## Does Zeeman energy matter for singlet–triplet alternation in a Wigner molecule?

My parabolic, single-valley Si/SiGe dot holds two electrons at a classical separation $r_0=$ 80 nm. At high perpendicular field $B$ I find the optimal relative angular momentum $M\approx eBr_0^2/(4\hbar)$. Singlets and triplets then alternate, with successive spin changes spaced by $\Delta B=4\hbar/(er_0^2)$. I neglected Zeeman energy. Where does that enter, and how large is the correction?

---

### Answer

**The correction removes the alternation.** With an assumed effective mass $m=$ 0.2 $m_e$ and an assumed $g=$ 2, the model below has no singlet ground state above 0.514 T. Your spacing is $\Delta B=$ 0.411 T.

**Where the assumption enters**

Count $M$ positive in the sense favoured by the field. The centre-of-mass energy separates off and does not depend on $M$. With confinement frequency $\omega_0$ and dielectric constant $\varepsilon$, the relative energy is

$$U_M(r)=\frac1m\left(\frac{\hbar M}{r}-\frac{eBr}{4}\right)^2+V(r),\qquad V(r)=\frac{m\omega_0^2r^2}{4}+\frac{e^2}{4\pi\varepsilon_0\varepsilon r}.$$

I treat $r$ classically, leaving out radial zero-point energy. The minimum of $V$ gives $r_0^3=2e^2/(4\pi\varepsilon_0\varepsilon m\omega_0^2)$ and $V''(r_0)=\tfrac32m\omega_0^2$.

Let $b=B/\Delta B$ and $n=M-b$. For $|n|\ll b$ and $|x|\ll r_0$, where $x=r-r_0$,

$$U_M\approx V(r_0)+\frac1m\left(\frac{\hbar n}{r_0}-\frac{eBx}{2}\right)^2+\frac34m\omega_0^2x^2.$$

Minimising over $x$, with $\omega_c=eB/m$, gives

$$E_M=V(r_0)+\kappa n^2,\qquad \kappa=\frac{\hbar^2}{mr_0^2}\,\frac{1}{1+\omega_c^2/(3\omega_0^2)}.$$

Exchanging the electrons multiplies the orbital state by $(-1)^M$, so even $M$ is a singlet and odd $M$ a triplet. Comparing the $E_M$ alone puts the spin changes at half-integer $b$, hence your $\Delta B$. This comparison is where Zeeman energy was dropped.

**The first correction**

The lowest triplet component gains $-g\mu_BB$; the singlet gains nothing. An even-$M$ singlet therefore lies below both neighbouring triplets when $\kappa n^2<\kappa(n\pm1)^2-g\mu_BB$, that is,

$$|M-b|<\frac{1-\zeta}{2},\qquad \zeta=\frac{g\mu_BB}{\kappa}=2g\,\frac{m}{m_e}\,b\left(1+\frac{\omega_c^2}{3\omega_0^2}\right).$$

To first order in $g$, each boundary moves into the singlet interval by $\tfrac12\zeta\,\Delta B$, with $\zeta$ taken at the uncorrected boundary. Singlet intervals shrink and triplet intervals grow. At $\zeta\ge1$ no singlet interval is left.

**Its size in your dot**

I take $\varepsilon=$ 11.7, the compiled value for bulk Si at 300 K (Ioffe Institute), and assume that it holds in the dot. At $b=2$, the centre of the expected $M=2$ singlet interval:

| Quantity | Value |
|---|---|
| $B$ | 0.823 T |
| Zeeman gain $g\mu_BB$ | 0.0952 meV |
| Orbital cost $\kappa$ | 0.0421 meV |
| $\zeta$ | 2.26 |

Since $b=2$ is not large, here is a check without the small-$n$ expansion. Every singlet has energy at least $V(r_0)$. Some odd $M$ has $|n|\le1$, and setting $r=r_0$ bounds its energy from above by $V(r_0)+\hbar^2/(mr_0^2)-g\mu_BB$. A triplet is therefore the ground state whenever

$$B>\frac{\hbar^2}{g\mu_Bmr_0^2}=\frac{m_e}{2gm}\,\Delta B,$$

which gives the 0.514 T quoted above.

At higher fields the ground state passes between odd values of $M$. In the high-field form of $E_M$, $M$ and $M+2$ cross at $b=M+1$. The changes of angular momentum are then spaced by $2\Delta B=8\hbar/(er_0^2)=$ 0.823 T, and the spin stays triplet.

The singlet–triplet energy difference, lowest singlet minus lowest triplet, is plotted against $B$ in the high-field form of $E_M$, for $r_0=$ 80 nm, $m=$ 0.2 $m_e$, $g=$ 2 and $\varepsilon=$ 11.7. Without Zeeman energy it changes sign repeatedly, which is your alternation. With Zeeman energy it stays positive over the whole range shown, so the triplet is always lower.

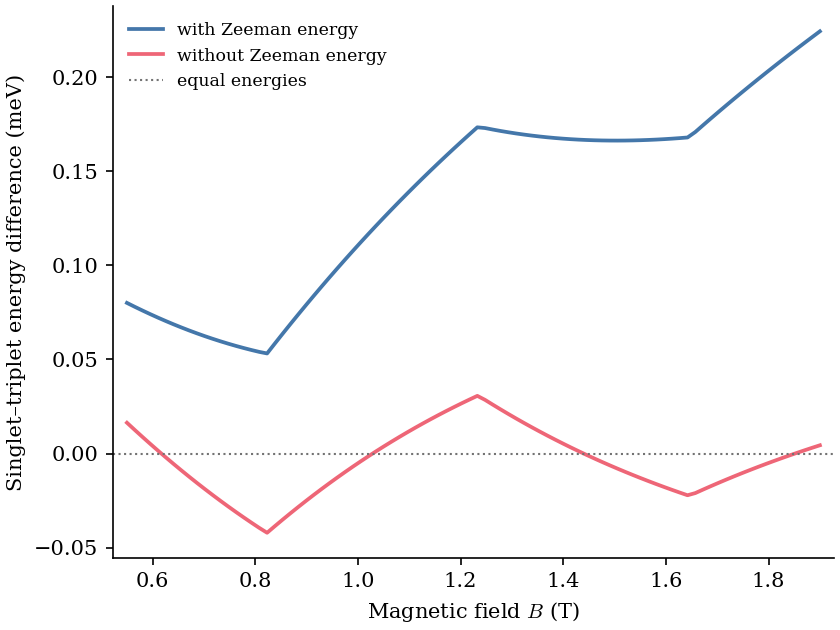

